# Poincaré recurrence and the Kac mean return time

**Student:** If a system that starts in a state of low entropy has to come back to it, I don't see how it can also relax to equilibrium. What is assumed, and what is claimed?

**Lecturer:** There are three premises. First, the states $x$ form a space $X$ with a measure $\mu$ of finite total weight, normalised to $\mu(X)=1$. Second, a measurable map $T$ advances the state by one step of duration $\tau$ and preserves the measure:

$$\mu(T^{-1}B)=\mu(B) \tag{1}$$

for every measurable set $B$. Here $T^{-1}B$ is the set of points that $T$ sends into $B$, so $T$ need not be invertible. Third, the set $A$ that we watch is measurable and has $\mu(A)>0$.

For a time-independent Hamiltonian $H$, take $X$ to be an energy surface of finite weight and $T$ the flow over the time $\tau$. The microcanonical measure is proportional to $\delta(H-E)\,d\Gamma$, with $d\Gamma$ the phase-space volume element, and Liouville's theorem supplies (1).

For $x$ in $A$, define the return number $r(x)$ as the smallest $n\ge1$ for which $T^nx$ lies in $A$, with $r=\infty$ if there is none. Poincaré's theorem claims that $r$ is finite for almost every point of $A$, meaning every point outside a set of measure zero.

## Almost every point returns

**Student:** Equation (1) says nothing about where a point goes. Why can't a sizeable part of $A$ leave and stay away?

**Lecturer:** Keep account of the points that avoid $A$. Let $C_n$ be the set of $x$ for which none of $x,Tx,\dots,T^{n-1}x$ lies in $A$, with $C_0=X$, and write

$$c_n=\mu(C_n),\qquad a_n=\mu\{x\in A:\ r(x)>n\}.$$

The set $T^{-1}C_n$ consists of the points that are outside $A$ at steps $1$ to $n$, with no condition at step $0$. Split it according to step $0$. The points that start outside $A$ form $C_{n+1}$, and those that start inside $A$ are the ones with $r>n$. These two parts are disjoint, and by (1) their measures add up to $c_n$. Therefore

$$a_n=c_n-c_{n+1}. \tag{2}$$

The sets $C_n$ are nested, so the numbers $c_n$ form a non-increasing sequence that starts at $1$ and is bounded below by $0$. It has a limit $c_\infty$, which is the measure of the set $C_\infty$ of points that never visit $A$. The differences of a convergent sequence tend to zero, so $a_n\to0$.

Now let $W$ be the set of points of $A$ that never return. Each of them has $r>n$ for every $n$, so $\mu(W)\le a_n$ for every $n$. Hence $\mu(W)=0$, which is the theorem.

**Student:** That gives one return. The point could come back once and then leave for good.

**Lecturer:** Then it has a last visit, at some step $m$, and at that step it lies in $W$. All such points belong to the union of the sets $T^{-m}W$ over $m\ge0$. Each of these has measure zero by (1), and a countable union of null sets is null. Almost every point of $A$ therefore returns infinitely often.

**Student:** I didn't see you use the finiteness of the measure.

**Lecturer:** It made the $c_n$ finite, so that I could subtract them in (2). Without it the theorem is false. The shift $x\mapsto x+1$ on the real line preserves length, and no point of the interval $[0,1)$ returns.

## The mean return time

**Student:** A return with no time attached tells me nothing about relaxation. How long do I wait?

**Lecturer:** Average $r$ over starting points drawn from $\mu$ restricted to $A$:

$$\langle r\rangle_A=\frac{1}{\mu(A)}\int_A r\,d\mu .$$

A positive integer $r$ equals the number of integers $n\ge0$ that satisfy $r>n$. So $r(x)$ is a sum of indicator functions, and the monotone convergence theorem lets us integrate it term by term. The $n$th term gives $a_n$, and by (2) the sum telescopes:

$$\int_A r\,d\mu=\sum_{n=0}^{\infty}a_n=\sum_{n=0}^{\infty}(c_n-c_{n+1})=1-c_\infty .$$

Thus

$$\langle r\rangle_A=\frac{1-c_\infty}{\mu(A)}. \tag{3}$$

**Student:** But $c_\infty$ depends on the dynamics, so the difficulty has just been renamed.

**Lecturer:** A fourth premise removes it. Suppose that $T$ is ergodic: every measurable set $B$ that differs from $T^{-1}B$ by a null set has measure $0$ or $1$. For a flow, this is a premise about the map at the chosen step $\tau$.

If $x$ never visits $A$, neither does $Tx$, so $C_\infty$ is contained in $T^{-1}C_\infty$. By (1) the two sets have equal measure, so they differ by a null set, and $c_\infty$ is $0$ or $1$. Since $C_\infty$ is disjoint from $A$, we have $c_\infty\le1-\mu(A)<1$. Hence $c_\infty=0$, and the mean return time $t_A=\tau\langle r\rangle_A$ is

$$t_A=\frac{\tau}{\mu(A)}. \tag{4}$$

This is Kac's formula.

**Student:** Does it really fail without that premise?

**Lecturer:** Take eight points of equal weight, permuted in one cycle of three and one cycle of five, and let $A$ be a single point of the short cycle. It returns after $3$ steps, whereas (4) would give $8$. The long cycle never visits $A$, so $c_\infty=5/8$, and (3) gives $(3/8)/(1/8)=3$.

**Student:** I still distrust the factor $\tau$. If I sample a trajectory more often, (4) makes the return faster, although the motion is unchanged.

**Lecturer:** The definition of $r$ counts a point that stays in $A$ as returning after one step. Let $q=a_1/\mu(A)$ be the fraction of $A$ that leaves at the first step, and assume $q>0$. Splitting the average into points that stay and points that leave gives

$$\frac{1}{\mu(A)}=(1-q)+q\,\langle r\rangle_{\rm leave},$$

and therefore

$$\tau\langle r\rangle_{\rm leave}=\tau+\frac{\tau}{q}\,\frac{1-\mu(A)}{\mu(A)}. \tag{5}$$

If $q/\tau$ tends to a finite, nonzero escape rate as the sampling is refined, (5) tends to a finite, nonzero time. If every point of $A$ leaves at once, then $q=1$ and (5) reduces to (4).

## The entropy deficit

**Student:** Where does entropy come in?

**Lecturer:** Let $A$ be a macrostate. In the microcanonical ensemble its statistical weight is $\Omega_A=\Omega\,\mu(A)$, where $\Omega$ is the weight of the whole space. With $k$ the Boltzmann constant, define $S_A=k\ln\Omega_A$ and $S=k\ln\Omega$. The entropy deficit is

$$\Delta S=S-S_A=-k\ln\mu(A),$$

and (4) becomes

$$t_A=\tau\,e^{\Delta S/k}. \tag{6}$$

**Student:** I would have measured the deficit from the most probable macrostate.

**Lecturer:** Then you need a prefactor. Call that macrostate $A^*$ and put $\Delta S^*=S_{A^*}-S_A$. Since $\mu(A)=\mu(A^*)\,e^{-\Delta S^*/k}$,

$$t_A=\frac{\tau}{\mu(A^*)}\,e^{\Delta S^*/k}. \tag{7}$$

With your convention, the time in front of the exponential is the mean return time of $A^*$ itself.

## Adsorbates on two terraces

**Lecturer:** Take a model surface of a wiring metal with two equivalent terraces that share $N$ CO adsorbates, with $N$ even. Assume that the molecules do not interact and do not desorb. At each step one molecule, chosen uniformly and independently of earlier choices, hops to the other terrace. This is the Ehrenfest urn model. A configuration $\sigma$ lists the terrace of each molecule, and all $2^N$ configurations get equal weight. The macrostate $A_\ell$, with $\ell$ molecules on the left terrace, then has

$$\mu(A_\ell)=2^{-N}\binom{N}{\ell}. \tag{8}$$

**Student:** You have labelled identical molecules.

**Lecturer:** The labels drop out in the dilute limit, which I assume. Give each terrace $M$ sites that hold at most one molecule each, and count unlabelled arrangements. The fraction with $\ell$ on the left is $\binom{M}{\ell}\binom{M}{N-\ell}/\binom{2M}{N}$. As $M\to\infty$ at fixed $N$, the ratio of $\binom{M}{\ell}$ to $M^\ell/\ell!$ tends to $1$, and likewise for the other two factors. The fraction therefore tends to (8).

**Student:** A worse objection: your theorem concerns a deterministic map, and these hops are random.

**Lecturer:** Put the choices into the state. Let $x=(\sigma;j_1,j_2,\dots)$, where $j_n$ names the molecule that hops at step $n$. The map $T$ moves molecule $j_1$ to the other terrace and deletes $j_1$ from the list, which is a deterministic rule. A set specified by $\sigma$ and the first $m$ choices gets the measure $2^{-N}N^{-m}$.

The preimage of such a set consists of $N$ disjoint pieces, one for each possible deleted choice, because that choice fixes the earlier configuration. Each piece has measure $2^{-N}N^{-(m+1)}$, so the total is again $2^{-N}N^{-m}$. These sets generate all the measurable sets, and (1) follows.

**Student:** And ergodicity?

**Lecturer:** We used it to obtain $c_\infty=0$, and here we can prove that directly. From any configuration outside $A_\ell$, some specified sequence of at most $N$ hops leads into $A_\ell$. The chance of entering it during the next $N$ steps is thus at least $N^{-N}$, whatever happened before. For $m$ successive blocks of $N$ steps,

$$c_{mN+1}\le\left(1-N^{-N}\right)^m\longrightarrow0 .$$

So (4) holds, and with (8) it gives

$$t_\ell=\tau\,2^N\Big/\binom{N}{\ell}. \tag{9}$$

Each hop changes $\ell$ by one, so $q=1$ and every return counted in (9) follows a departure.

**Student:** I'd like to see (9) come out of the hopping probabilities, without the measure theory.

**Lecturer:** A step lowers $\ell$ with probability $\ell/N$ and raises it otherwise. Let $u_\ell$ be the mean number of steps needed to reach $\ell+1$ for the first time from $\ell$. It is finite, because the geometric bound above holds for any starting configuration. After a downward first step the system must climb twice, so

$$u_\ell=1+\frac{\ell}{N}\,(u_{\ell-1}+u_\ell),\qquad u_0=1 .$$

Multiply by $\binom{N}{\ell}$ and use $\frac{\ell}{N}\binom{N}{\ell}=\binom{N-1}{\ell-1}$ and $\left(1-\frac{\ell}{N}\right)\binom{N}{\ell}=\binom{N-1}{\ell}$:

$$\binom{N-1}{\ell}u_\ell=\binom{N}{\ell}+\binom{N-1}{\ell-1}u_{\ell-1}.$$

Summing this recursion from $u_0=1$ gives

$$u_\ell=\sum_{i=0}^{\ell}\binom{N}{i}\Big/\binom{N-1}{\ell}. \tag{10}$$

By the symmetry of the terraces, the descent from $\ell+1$ to $\ell$ takes $u_{N-\ell-1}$ steps on average. A return to $\ell$ is one step away followed by the passage back, so

$$\langle r\rangle_{A_\ell}=1+\frac{\ell}{N}\,u_{\ell-1}+\left(1-\frac{\ell}{N}\right)u_{N-\ell-1},$$

where a term with zero coefficient is omitted. Insert (10) and multiply by $\binom{N}{\ell}$. The three terms become $\binom{N}{\ell}$, $\sum_{i<\ell}\binom{N}{i}$ and $\sum_{i>\ell}\binom{N}{i}$. They add up to $2^N$, which reproduces (9).

The same symmetry gives the mean time to reach the even split for the first time, starting with every molecule on one terrace:

$$t_{\rm rel}=\tau\sum_{\ell=0}^{N/2-1}u_\ell . \tag{11}$$

## Numerical illustration

**Student:** Then put in numbers, and show me that relaxation and recurrence fit together.

**Lecturer:** Take $N$ = 50 molecules and an assumed step of $\tau$ = 1 ns, so that all the times belong to the model. Equations (8) and (6) give:

| $\ell$ | $\mu(A_\ell)$ | $\Delta S/k$ | $t_\ell$ (s) |
|---|---|---|---|
| 25 | 0.112 | 2.19 | 8.91 × 10⁻⁹ |
| 30 | 0.0419 | 3.17 | 2.39 × 10⁻⁸ |
| 35 | 0.00200 | 6.22 | 5.00 × 10⁻⁷ |
| 40 | 9.12 × 10⁻⁶ | 11.60 | 1.10 × 10⁻⁴ |
| 45 | 1.88 × 10⁻⁹ | 20.09 | 0.531 |
| 50 | 8.88 × 10⁻¹⁶ | 34.66 | 1.13 × 10⁶ |

The even split recurs on average after 8.91 ns. The state with all molecules on the left terrace has $\Delta S=Nk\ln2$ and recurs on average after 13.0 days. Its deficit measured from the even split is $\Delta S^*/k$ = 32.47, and (7), with the prefactor 8.91 ns, gives the same return time.

Starting from that one-sided state, (11) says that the molecules first reach the even split after a mean time of 64.8 ns. The same dynamics thus relaxes the state and, with probability one, restores it, and the mean return time is 1.74 × 10¹³ times the mean relaxation time.

Compared with this relaxation time, the mean return time is shorter near the even split and vastly longer near the one-sided state. The plot shows $t_\ell$ from (9) for $N$ = 50 and $\tau$ = 1 ns, drawn as a smooth curve through the integer values of $\ell$, with $t_{\rm rel}$ as a horizontal line. By (6), height on the logarithmic axis measures the entropy deficit, and the curve climbs ever more steeply from 8.91 ns at $\ell$ = 25 to 13.0 days at $\ell$ = 50.

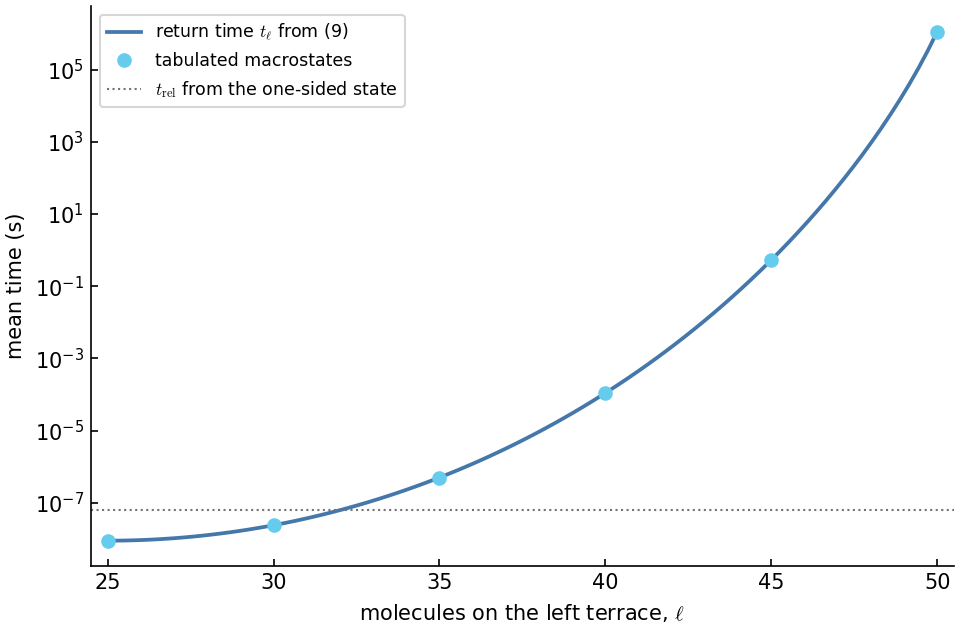

